# Polysilicon in NF₃/O₂: can I get the oxygen-blocking coefficient from the gap between the two peaks?

I etch polysilicon in an NF₃/O₂ plasma at fixed pressure, power and total flow, and vary the oxygen fraction $y$ of the feed flow. The etch rate peaks at less oxygen than the fluorine-atom density does. Does that have to be so, and what does the gap tell me?

My model has surface sites that are either free (fraction $\theta$) or blocked by oxygen. Oxygen atoms block free sites at a rate $a\,n_\mathrm{O}\theta$, fluorine atoms clear blocked ones at a rate $b\,n_\mathrm{F}(1-\theta)$, and free sites are etched at a rate proportional to $n_\mathrm{F}$. In the steady state, with $B=a/b>0$,

$$R=k\,n_\mathrm{F}\theta=\frac{k\,n_\mathrm{F}}{1+B\,n_\mathrm{O}/n_\mathrm{F}} .$$

I also take $n_\mathrm{F}(y)$ to be a parabola with its top at $y_\mathrm{F}$, and $n_\mathrm{O}/n_\mathrm{F}$ to be proportional to $y$.

These readings are made up for the exercise and rounded as data are. The errors are standard uncertainties and independent of each other; the flow setting $y_m=$ 0.10 counts as exact.

| Reading | Value |
|---|---|
| Oxygen fraction at the fluorine peak, $y_\mathrm{F}$ | 0.200 ± 0.005 |
| Oxygen fraction at the rate peak, $y_\mathrm{R}$ | 0.140 ± 0.005 |
| $q=n_\mathrm{F}(0)/n_\mathrm{F}(y_\mathrm{F})$ | 0.50 ± 0.02 |
| $\rho=n_\mathrm{O}/n_\mathrm{F}$ at $y_m$ | 0.18 ± 0.01 |
| Peak fluorine density, $N=n_\mathrm{F}(y_\mathrm{F})$ | (2.0 × 10¹⁵ ± 0.2 × 10¹⁵) cm⁻³ |
| Peak etch rate, $R_\mathrm{p}$ | (2.86 ± 0.05) nm/s |
| Etch rate without oxygen, $R(0)$ | (1.87 ± 0.05) nm/s |

What are $B$ and $k$, and how well do I know them?

---

## Answer

Yes, in your model the rate has to peak first, and the gap, together with $y_\mathrm{F}$, $q$ and $\rho$, fixes $B$. Your readings give $B=$ 1.12 ± 0.16.

### Why the rate peaks first

Write $r=n_\mathrm{O}/n_\mathrm{F}$. The logarithmic slope of the rate is

$$\frac{R'}{R}=\frac{n_\mathrm{F}'}{n_\mathrm{F}}-\frac{B\,r'}{1+Br}.$$

At $y_\mathrm{F}$ the first term is zero. Since $r'(y_\mathrm{F})>0$, the rate is already falling there. Beyond $y_\mathrm{F}$, $n_\mathrm{F}$ is below its maximum and $r$ is larger than at $y_\mathrm{F}$, so $R(y)<R(y_\mathrm{F})$. The maximum of $R$ therefore lies strictly below $y_\mathrm{F}$. This argument needs $B>0$, a single smooth interior maximum of $n_\mathrm{F}$, and a ratio $r$ that increases with $y$ and has a positive slope at $y_\mathrm{F}$. It doesn't need the parabola.

### From the gap to $B$ and $k$

Now use the parabola and the proportional ratio:

$$n_\mathrm{F}=N\varphi(y),\quad \varphi=1-(1-q)\left(1-\frac{y}{y_\mathrm{F}}\right)^2,\quad Br=\beta y,\quad \beta=\frac{B\rho}{y_m}.$$

The rate is stationary where $\varphi'(1+\beta y)-\beta\varphi=0$. The left side has the derivative $\varphi''(1+\beta y)<0$, so it changes sign at most once, from plus to minus. A stationary point is thus the one maximum. Solving for $\beta$ at $y_\mathrm{R}$ gives

$$\beta=\frac{\varphi'}{\varphi-y_\mathrm{R}\varphi'} .$$

With $x=y_\mathrm{R}/y_\mathrm{F}$, the denominator becomes

$$S=\varphi-y_\mathrm{R}\varphi'=1-(1-q)(1-x^2)=q+(1-q)x^2 .$$

Since $\varphi'(y_\mathrm{R})=2(1-q)(1-x)/y_\mathrm{F}$,

$$\boxed{B=\frac{y_m}{\rho}\,\frac{2(1-q)(1-x)}{y_\mathrm{F}\,S}}$$

The same condition gives $1+\beta y_\mathrm{R}=\varphi/S$, so the peak rate is $R_\mathrm{p}=kN\varphi/(1+\beta y_\mathrm{R})=kNS$, and

$$\boxed{k=\frac{R_\mathrm{p}}{N S}}$$

For your readings $x=$ 0.700 and $S=$ 0.745. That makes $\beta=$ 2.01, $B=$ 1.12 and $k=$ 1.92 × 10⁻¹⁵ nm cm³/s. Neither $N$ nor $R_\mathrm{p}$ enters $B$.

The scaled fluorine density $n_\mathrm{F}/N$ and the scaled etch rate $R/(kN)$ are plotted against the oxygen fraction $y$, with $y_\mathrm{F}=$ 0.200, $q=$ 0.50 and $\beta=$ 2.01 held fixed. The rate has its maximum at $y_\mathrm{R}=$ 0.140 and is already falling where the fluorine density peaks.

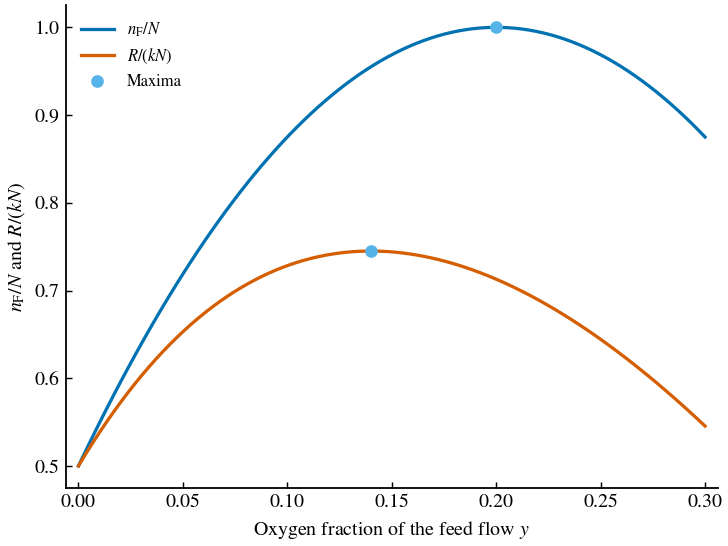

### How the errors carry through

Take the logarithm of each boxed result and differentiate. For $B$,

$$\begin{aligned}
\frac{\partial\ln B}{\partial y_\mathrm{R}}&=-\frac{1}{y_\mathrm{F}}\left[\frac{1}{1-x}+\frac{2(1-q)x}{S}\right],\\
\frac{\partial\ln B}{\partial y_\mathrm{F}}&=\frac{1}{y_\mathrm{F}}\left[\frac{x}{1-x}+\frac{2(1-q)x^2}{S}-1\right],\\
\frac{\partial\ln B}{\partial q}&=-\frac{1}{(1-q)S},\qquad
\frac{\partial\ln B}{\partial\ln\rho}=-1 .
\end{aligned}$$

For $k$,

$$\begin{aligned}
\frac{\partial\ln k}{\partial y_\mathrm{R}}&=-\frac{2(1-q)x}{y_\mathrm{F}S},\qquad
\frac{\partial\ln k}{\partial y_\mathrm{F}}=\frac{2(1-q)x^2}{y_\mathrm{F}S},\\
\frac{\partial\ln k}{\partial q}&=-\frac{1-x^2}{S},\qquad
\frac{\partial\ln k}{\partial\ln R_\mathrm{p}}=1,\qquad
\frac{\partial\ln k}{\partial\ln N}=-1 .
\end{aligned}$$

Multiply each derivative by the uncertainty of its reading (the relative uncertainty for $\rho$, $R_\mathrm{p}$ and $N$). The magnitudes are:

| Source | Error in $B$ (%) | Error in $k$ (%) |
|---|---|---|
| $y_\mathrm{R}$ | 10.7 | 2.3 |
| $y_\mathrm{F}$ | 5.0 | 1.6 |
| $q$ | 5.4 | 1.4 |
| $\rho$ | 5.6 | – |
| $R_\mathrm{p}$ | – | 1.7 |
| $N$ | – | 10.0 |
| Root of the sum of squares | 14.1 | 10.6 |

Hence

- $B=$ 1.12 ± 0.16
- $k=$ (1.92 × 10⁻¹⁵ ± 2.0 × 10⁻¹⁶) nm cm³/s

The position of the rate peak contributes most to the error in $B$. Its first term is $1/[y_\mathrm{F}(1-x)]=1/(y_\mathrm{F}-y_\mathrm{R})$, so at fixed reading errors the relative error in $B$ grows without bound as the gap closes. For $k$, the density $N$ contributes most.

These are first-order errors. As a test, move $y_\mathrm{R}$ down and up by its full uncertainty and recompute $B$ from the boxed formula: you get 1.24 and 1.00. Half their difference is 10.7% of $B$, which agrees with the table entry to within one per cent of that entry.

### A check with the reading you haven't used

Without oxygen the model gives

$$R(0)=kqN=\frac{qR_\mathrm{p}}{S}.$$

The errors of $B$ and $k$ share the readings $y_\mathrm{R}$, $y_\mathrm{F}$ and $q$, and $k$ also shares $N$ with this product. So propagate from the readings themselves: $N$ cancels, the derivatives for $y_\mathrm{R}$, $y_\mathrm{F}$ and $R_\mathrm{p}$ are those of $\ln k$, and

$$\frac{\partial\ln R(0)}{\partial q}=\frac1q-\frac{1-x^2}{S}=\frac{x^2}{qS}.$$

The prediction is (1.92 ± 0.082) nm/s, against your reading of (1.87 ± 0.05) nm/s. The difference is smaller than the combined standard uncertainty of 0.096 nm/s, so this reading doesn't contradict the model.